\section*{Question}

\textbf{What does leakage feedback do to the thermal resistance and the time constant of a processor?}

I model a server processor under a copper cold plate as one thermal node of heat capacity $C$, joined to the coolant by a thermal resistance $R$. If the dissipated power does not depend on temperature, an extra power $p$ raises the temperature by $Rp$ with the time constant $RC$. Now I let the leakage power increase with temperature, so that a rise in temperature produces more power, which produces a further rise. What replaces $Rp$ and $RC$? Under what condition does the temperature settle, and how small must $p$ be for a linear answer to apply? I would like a derivation from the energy balance, with a numerical example.

\section*{Answer}

Let $s=dP/dT$ be the slope of the dissipated power at the operating point. For $Rs<1$, a small added power $p$ raises the temperature by $Rp/(1-Rs)$, with the time constant $RC/(1-Rs)$. For $Rs>1$ the operating point is unstable. These statements hold under the following premises.

\subsection*{1. Premises}

\begin{enumerate}
\item The processor and the plate form one node with a single absolute temperature $T(t)$ and a constant heat capacity $C>0$.
\item Heat leaves the node at the rate $(T-T_c)/R$. The resistance $R>0$ and the coolant temperature $T_c$ are constant.
\item Supply voltage, clock frequency and workload are fixed. The dissipated power is a smooth function $P(T)$ of the present temperature and follows it without delay.
\item An added power $p(t)$, positive when it heats the node, is imposed from outside and does not depend on $T$. Any change of leakage that it provokes is counted in $P(T)$.
\end{enumerate}

By conservation of energy, the rate at which the node stores heat equals the power supplied minus the heat flow to the coolant:
\begin{equation}
C\frac{dT}{dt}=P(T)+p(t)-\frac{T-T_c}{R}.
\label{eq:balance}
\end{equation}
An operating point is a steady solution $T_0$ of this equation with $p=0$. Writing $P_0=P(T_0)$, it obeys
\begin{equation}
T_0-T_c=RP_0 .
\label{eq:op}
\end{equation}
Sections 2 to 6 take the existence of such a point as a further premise.

\subsection*{2. The equation for the deviation}

Define the deviation $\theta=T-T_0$, the power slope $s$ and the dimensionless loop gain $g$:
\begin{equation}
s=P'(T_0),\qquad g=Rs .
\label{eq:gain}
\end{equation}
Primes on $P$ denote derivatives with respect to temperature. Taylor's theorem with the Lagrange remainder gives, on an interval $|\theta|\le\delta$,
\begin{equation}
P(T_0+\theta)=P_0+s\theta+r(\theta),\qquad |r(\theta)|\le\tfrac12 M\theta^2 ,
\label{eq:taylor}
\end{equation}
where $M$ is the largest value of $|P''|$ on that interval. Insert this into \eqref{eq:balance}. The constant terms $P_0$ and $-(T_0-T_c)/R$ cancel by \eqref{eq:op}, and what remains is
\begin{equation}
C\frac{d\theta}{dt}=p-\frac{1-g}{R}\,\theta+r(\theta).
\label{eq:deviation}
\end{equation}
No term has been dropped so far. The coefficient $(1-g)/R=1/R-s$ is a net conductance: a rise $\theta$ sends an extra $\theta/R$ to the coolant, but to first order it also generates an extra $s\theta$ in the node, and the difference is what restores the temperature.

\subsection*{3. Closed-loop resistance and time constant}

The linear model is \eqref{eq:deviation} without the remainder $r$; Section 5 bounds the error of this step. For $g\ne1$ define
\begin{equation}
\boxed{\;R_{\mathrm{cl}}=\frac{R}{1-Rs},\qquad \tau=R_{\mathrm{cl}}C=\frac{RC}{1-Rs}\;}
\label{eq:result}
\end{equation}
After division by $C$, the linear model reads
\begin{equation}
\frac{d\theta}{dt}+\frac{\theta}{\tau}=\frac{p(t)}{C}.
\label{eq:linear}
\end{equation}
Multiplication by $e^{t/\tau}$ turns the left side into the derivative of $\theta e^{t/\tau}$. Integrating from $0$ to $t$ and multiplying by $e^{-t/\tau}$ gives
\begin{equation}
\theta(t)=\theta(0)\,e^{-t/\tau}+\frac1C\int_0^t e^{-(t-t_1)/\tau}\,p(t_1)\,dt_1 .
\label{eq:general}
\end{equation}
Now let the node start at the operating point, $\theta(0)=0$, and switch on a constant $p$ at $t=0$. The integral equals $p\tau(1-e^{-t/\tau})$, and $\tau/C=R_{\mathrm{cl}}$, so the step response is
\begin{equation}
\theta_{\mathrm{lin}}(t)=\frac{Rp}{1-Rs}\left(1-e^{-t/\tau}\right).
\label{eq:step}
\end{equation}
For $g<1$ the time constant is positive, the exponential decays, and the rise tends to $R_{\mathrm{cl}}\,p$. Both $R$ and $RC$ are therefore multiplied by the same factor $1/(1-g)$. This factor exceeds one for $0<g<1$, equals one for $s=0$, and lies below one for a negative slope.

Differentiating \eqref{eq:step} at $t=0$ gives the initial heating rate $p/C$, which does not contain $s$. With a positive slope the node thus starts at the same rate as without feedback but heads for a higher final value, which is why the time constant grows in the same proportion as the rise.

In the final state the heat flow to the coolant has increased by $R_{\mathrm{cl}}\,p/R$, which splits as
\begin{equation}
\frac{p}{1-g}=p+\frac{g\,p}{1-g}.
\label{eq:split}
\end{equation}
The second term equals $sR_{\mathrm{cl}}\,p$ and is the added leakage. Hence $R$ still relates the temperature rise to the total added heat flow, whereas $R_{\mathrm{cl}}$ relates it to the imposed part $p$.

The chain of successive rises in the question leads to the same final value. The power $p$ gives a rise $Rp$, that rise adds a power $sRp$, that power gives a further rise $gRp$, and each later round brings another factor $g$. For $|g|<1$ the geometric series converges:
\begin{equation}
Rp\sum_{n=0}^{\infty}g^n=\frac{Rp}{1-g}.
\label{eq:series}
\end{equation}

\subsection*{4. Stability}

Call the operating point stable if, with $p=0$, every sufficiently small initial deviation stays small and decays to zero. To decide this for the nonlinear equation, keep $r$ in \eqref{eq:deviation} and multiply by $2\theta/C$:
\begin{equation}
\frac{d(\theta^2)}{dt}=-\frac{2(1-g)}{RC}\,\theta^2+\frac{2\theta\,r(\theta)}{C}.
\label{eq:square}
\end{equation}
For $g\ne1$, choose $\delta$ so small that $M\delta\le|1-g|/R$. Then \eqref{eq:taylor} gives
\begin{equation}
|r(\theta)|\le\frac{|1-g|}{2R}\,|\theta|\qquad\text{for }|\theta|\le\delta ,
\label{eq:rbound}
\end{equation}
so the last term of \eqref{eq:square} is at most half as large in magnitude as the term before it. The sign of $1-g$ then decides the outcome.

\textbf{Case $g<1$.} Here $d(\theta^2)/dt\le-\theta^2/\tau$. A deviation that starts inside the interval stays inside it and obeys $|\theta(t)|\le|\theta(0)|\,e^{-t/(2\tau)}$. The operating point is stable.

\textbf{Case $g>1$.} Here $d(\theta^2)/dt\ge(g-1)\theta^2/(RC)$. Any nonzero deviation grows at least exponentially until it leaves the interval, so the operating point is unstable. Both $R_{\mathrm{cl}}$ and $\tau$ are negative, and \eqref{eq:step} describes a rise that grows without approaching $R_{\mathrm{cl}}\,p$.

\textbf{Case $g=1$.} The linear term vanishes, and the next order of the Taylor expansion gives
\begin{equation}
C\frac{d\theta}{dt}=\tfrac12P''(T_0)\,\theta^2+O(\theta^3).
\label{eq:marginal}
\end{equation}
If $P''(T_0)>0$, a small positive deviation grows; if $P''(T_0)<0$, a small negative deviation grows in magnitude. In either event the point is not stable.

For a power law with $P''(T_0)\ne0$, the necessary and sufficient condition for stability is therefore
\begin{equation}
\boxed{\;Rs<1\;}
\label{eq:stable}
\end{equation}

\subsection*{5. How small the added power must be}

Take $g<1$, $\theta(0)=0$ and a constant $p$ with $2R_{\mathrm{cl}}|p|\le\delta$. At $\theta=2R_{\mathrm{cl}}|p|$ the restoring term in \eqref{eq:deviation} is $-2|p|$, while $p$ and, by \eqref{eq:rbound}, $r$ each contribute at most $|p|$. The temperature cannot rise through this value, and by the same argument it cannot fall through $\theta=-2R_{\mathrm{cl}}|p|$. It follows from \eqref{eq:taylor} that $|r|\le2MR_{\mathrm{cl}}^2p^2$ for all $t\ge0$.

The difference $\theta-\theta_{\mathrm{lin}}$ starts at zero and obeys \eqref{eq:linear} with $r$ in place of $p$. By \eqref{eq:general} its magnitude is at most $R_{\mathrm{cl}}$ times the largest $|r|$:
\begin{equation}
|\theta(t)-\theta_{\mathrm{lin}}(t)|\le2MR_{\mathrm{cl}}^3\,p^2 .
\label{eq:error}
\end{equation}
Thus \eqref{eq:step} is correct to first order in $p$ over the whole transient.

The leading correction to the final rise $\theta_\infty$ follows from the steady form of \eqref{eq:deviation}, which is $\theta_\infty=R_{\mathrm{cl}}[p+\tfrac12P''(T_0)\theta_\infty^2]+O(\theta_\infty^3)$. Inserting the first-order value $R_{\mathrm{cl}}\,p$ on the right gives
\begin{equation}
\theta_\infty=R_{\mathrm{cl}}\,p\,(1+\varepsilon)+O(p^3),\qquad
\varepsilon=\tfrac12P''(T_0)\,R_{\mathrm{cl}}^2\,p .
\label{eq:second}
\end{equation}
The second-order term is small compared with the first when $|\varepsilon|\ll1$. At fixed $R$ and curvature, the range of $p$ that meets this condition shrinks as $(1-g)^2$ when $g$ approaches one.

\subsection*{6. Other disturbances}

Keep $g<1$. A shift $\Delta T_c$ of the coolant temperature adds $\Delta T_c/R$ to the right side of \eqref{eq:balance}. A change $\Delta R$ of the resistance adds, to first order, $(T_0-T_c)\Delta R/R^2=P_0\Delta R/R$. Each term acts as a constant added power, so the combined steady rise is, to first order,
\begin{equation}
\Delta T=\frac{Rp+\Delta T_c+P_0\,\Delta R}{1-g}.
\label{eq:sens}
\end{equation}

For an oscillating power $p(t)=\mathrm{Re}(\hat p\,e^{i\omega t})$, insert $\theta=\mathrm{Re}(Z\hat p\,e^{i\omega t})$ into \eqref{eq:linear}. This gives $(i\omega+1/\tau)Z=1/C$, so the thermal impedance is
\begin{equation}
Z(\omega)=\frac{R_{\mathrm{cl}}}{1+i\omega\tau}=\frac{R}{1-g+i\omega RC}.
\label{eq:imp}
\end{equation}
For $\omega\tau\ll1$ it tends to $R_{\mathrm{cl}}$. For $\omega\tau\gg1$ it approaches $1/(i\omega C)$, which is independent of the feedback.

\subsection*{7. An exponential leakage law}

To locate the operating point, assume a model in which a constant dynamic power $P_d$ is accompanied by an exponential leakage power $L$:
\begin{equation}
P(T)=P_d+L(T),\qquad L(T)=L_r\,e^{(T-T_r)/\Theta}.
\label{eq:model}
\end{equation}
Here $L_r$ is the leakage at a reference temperature $T_r$, the scale $\Theta$ is the rise that multiplies the leakage by $e$, and $P_d$, $L_r$ and $\Theta$ are positive. Differentiation gives $s=L(T_0)/\Theta$ and $P''(T_0)=s/\Theta>0$. Since $RL(T_0)=g\Theta$, equation \eqref{eq:op} becomes
\begin{equation}
T_0=T_c+RP_d+g\Theta .
\label{eq:T0}
\end{equation}
Substituting this into $g=RL(T_0)/\Theta$ yields an equation for the gain:
\begin{equation}
g\,e^{-g}=a,\qquad
a=\frac{RL_r}{\Theta}\exp\!\left(\frac{T_c+RP_d-T_r}{\Theta}\right).
\label{eq:a}
\end{equation}
The function $ge^{-g}$ rises from zero to its maximum $1/e$ at $g=1$ and then falls towards zero. For $a>1/e$ there is consequently no operating point. For $a<1/e$ there are two, an unstable one with $g>1$ and a stable one with
\begin{equation}
g=-W_0(-a)<1 ,
\label{eq:lambert}
\end{equation}
where the principal Lambert function $W_0(z)$ is the solution $w\ge-1$ of $we^w=z$.

The parameter $a$ increases with $R$, so the condition $a=1/e$ fixes an upper limit on the resistance. With $w=RP_d/\Theta$ this condition reads $we^w=(P_d/L_r)\exp[(T_r-T_c)/\Theta-1]$. A stable operating point therefore exists for $R<R_{\max}$, where
\begin{equation}
R_{\max}=\frac{\Theta}{P_d}\,W_0\!\left[\frac{P_d}{L_r}\exp\!\left(\frac{T_r-T_c}{\Theta}-1\right)\right].
\label{eq:Rmax}
\end{equation}

For a step of finite size $p>0$ from the stable point, set $u=\theta/\Theta$ and $q=Rp/\Theta$. The leakage increases by $L(T_0)(e^u-1)$, so \eqref{eq:balance}, multiplied by $R/\Theta$, becomes
\begin{equation}
RC\,\frac{du}{dt}=q-H(u),\qquad H(u)=u-g\,(e^u-1).
\label{eq:nonlinear}
\end{equation}
The derivative $dH/du=1-ge^u$ changes from positive to negative at $u_*=-\ln g$, where $H$ takes its maximum $g-1-\ln g$. The largest added power that admits a steady state, and the temperature of that state, are thus
\begin{equation}
p_{\max}=\frac{\Theta}{R}\,(g-1-\ln g),\qquad T_*=T_0-\Theta\ln g .
\label{eq:pmax}
\end{equation}
For $p>p_{\max}$ the right side of \eqref{eq:nonlinear} stays above a positive constant, and the temperature of the model rises without bound, which is thermal runaway. For $0<p<p_{\max}$, $u$ rises monotonically to the root $u_\infty$ of $H(u)=q$ that lies below $u_*$. Separation of variables gives the time at which the fraction $1-1/e$ of the final rise is reached:
\begin{equation}
t_e=RC\int_0^{(1-1/e)u_\infty}\frac{du}{q-H(u)} .
\label{eq:te}
\end{equation}
In the limit $p\to0$, $H(u)$ reduces to $(1-g)u$ and $t_e$ tends to $\tau$.

\subsection*{8. Numerical illustration: a server processor under a copper cold plate}

Take a coolant at $T_c=305$ K and a power step $p=10$ W. The assumed parameters of the model are $R=0.1$ K/W, $P_d=300$ W, $L_r=100$ W at $T_r=350$ K, and $\Theta=25$ K. All results below belong to this model.

Equation \eqref{eq:a} gives $a=0.220$, which is below $1/e$, and \eqref{eq:lambert} gives the loop gain $g=0.295$. By \eqref{eq:T0} the stable operating point is $T_0=342.4$ K. The leakage there is 73.7 W out of a total of 374 W, and the power slope is $s=2.95$ W/K.

For the heat capacity, assume a copper plate of mass $m=0.2$ kg and a further $C_p=5$ J/K for the die and its package. Describe the copper by the Debye lattice heat capacity, evaluated at $T_0$ and then held constant in accordance with the first premise:
\begin{equation}
C=C_p+9\,\frac{m}{m_a}\,k_B\left(\frac{T_0}{T_D}\right)^{3}\int_0^{T_D/T_0}\frac{x^4\,dx}{4\sinh^2(x/2)} .
\label{eq:debye}
\end{equation}
Here $k_B$ is the Boltzmann constant, $m_a=63.546$ amu is the atomic mass, and $T_D=343$ K is the Debye temperature of copper (compiled value, Wikipedia). The plate contributes 74.7 J/K, so $C=79.7$ J/K and $RC=7.97$ s.

The feedback factor is $1/(1-g)=1.42$, and \eqref{eq:result} gives
\begin{equation}
R_{\mathrm{cl}}=0.142\ \mathrm{K/W},\qquad \tau=11.3\ \mathrm{s}.
\label{eq:numbers}
\end{equation}
The table compares three responses to the step, each starting from $T_0$ at the rate $p/C=0.125$ K/s.

\begin{center}
\begin{tabular}{lcc}
\hline
Description & Final rise (K) & Time to $1-1/e$ of it (s)\\
\hline
Leakage held at $L(T_0)$ & 1.000 & 7.97\\
Linear feedback, \eqref{eq:step} & 1.418 & 11.30\\
Exponential law, \eqref{eq:nonlinear} and \eqref{eq:te} & 1.436 & 11.49\\
\hline
\end{tabular}
\end{center}

In the linear model the step provokes an added leakage of 4.18 W, by \eqref{eq:split}. The nonlinear final rise exceeds the linear one by 1.24\%, of which the second-order term $\varepsilon$ in \eqref{eq:second} accounts for 1.19 percentage points. By \eqref{eq:pmax}, steady states persist up to an added power $p_{\max}=129$ W, at which the node sits at $T_*=372.9$ K and the loop gain has reached one. With no added power, \eqref{eq:Rmax} shows that the model processor keeps a stable operating point as long as its resistance to the coolant stays below $R_{\max}=0.125$ K/W.

The linearization that leads to \eqref{eq:step} is tested in the figure, which plots the final rise against the added power up to $p_{\max}$, for $R=0.1$ K/W, $\Theta=25$ K and a loop gain $g=0.295$ at the starting point. The rise under the exponential law leaves the origin along $R_{\mathrm{cl}}\,p$, steeper than $Rp$ by the factor 1.42, and then bends upward, with the second-order result \eqref{eq:second} following it further than the linear one. At $p_{\max}$, beyond which the model runs away, it reaches $T_*-T_0=30.5$ K, where the linear model predicts only 18.3 K.

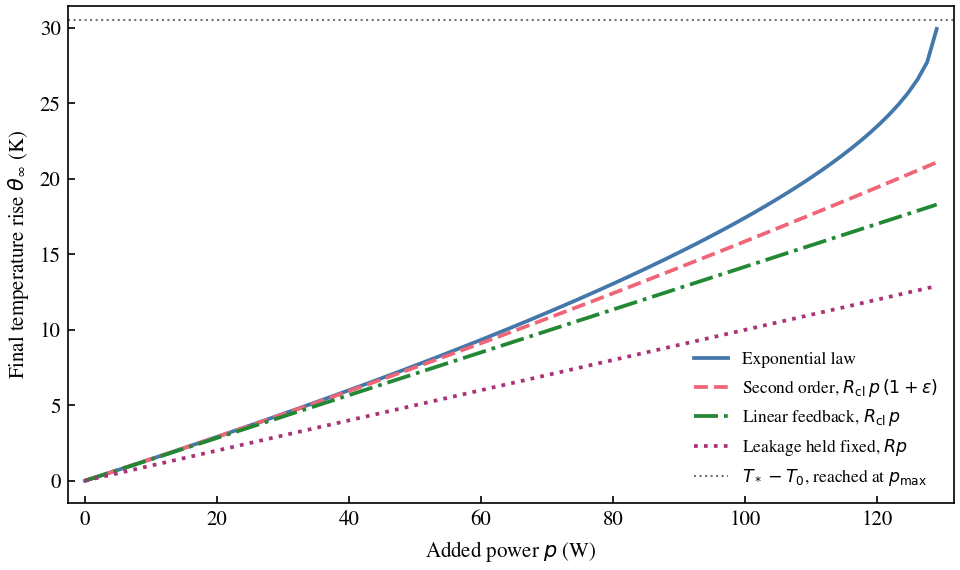

